An oxygen molecule starts 500 nm from a perfectly absorbing wall in a model oxide. A random walk with Gaussian steps of standard deviation $\sigma$ removes it only if a step ends behind the wall.

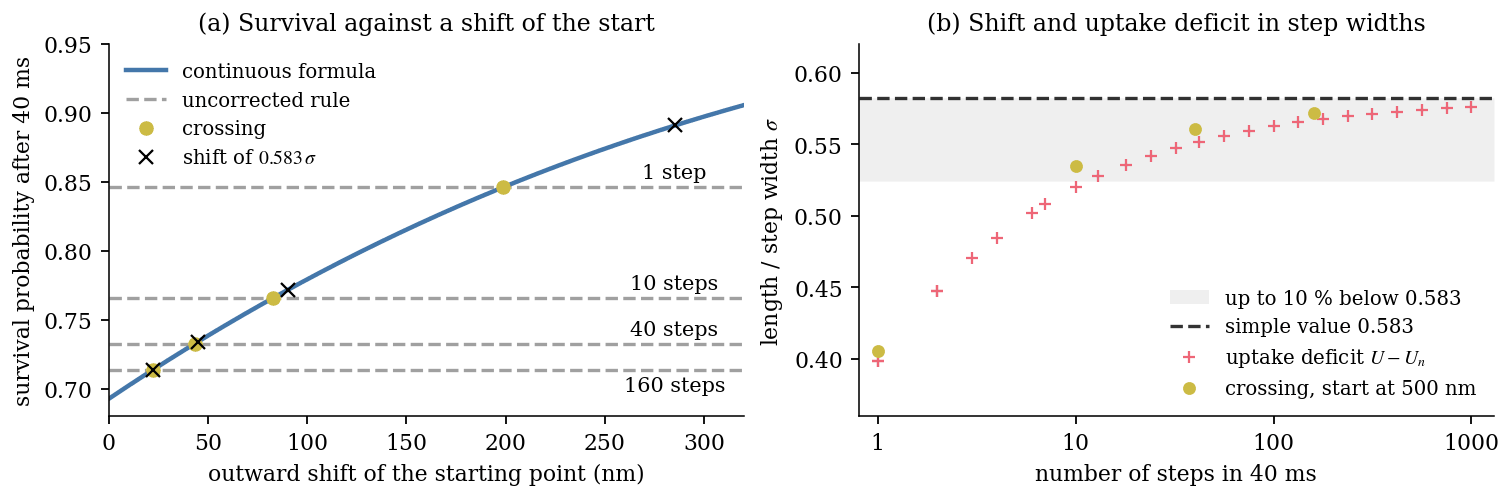

**1. Why do the yellow dots in (a) lie at positive shifts?**

The walk misses paths that touch the wall and return within one step. Too many molecules survive, as if they had started farther out.

**2. How does the shift change from 10 to 40 to 160 steps?**

Read the three dots downwards: each fourfold increase in steps roughly halves the shift. Since $\sigma\propto1/\sqrt{n}$ for $n$ steps in a fixed time, the shift is nearly proportional to $\sigma$. The many-step limit is $0.583\,\sigma$.

**3. Where are the computed values within 10 % of this limit?**

In (b), the yellow dots, for the 500 nm start, are inside the grey band from 10 to 160 steps. The pluses show a different length, the total uptake missed from a uniform concentration; they are inside from 13 to 1000.

**4. What does using it at one step cost?**

In (a), compare heights above the curve's left end, 0.69. The cross predicts an excess survival of $0.89-0.69=0.20$; the dot gives $0.845-0.69=0.155$. The predicted error is about 30 % too large.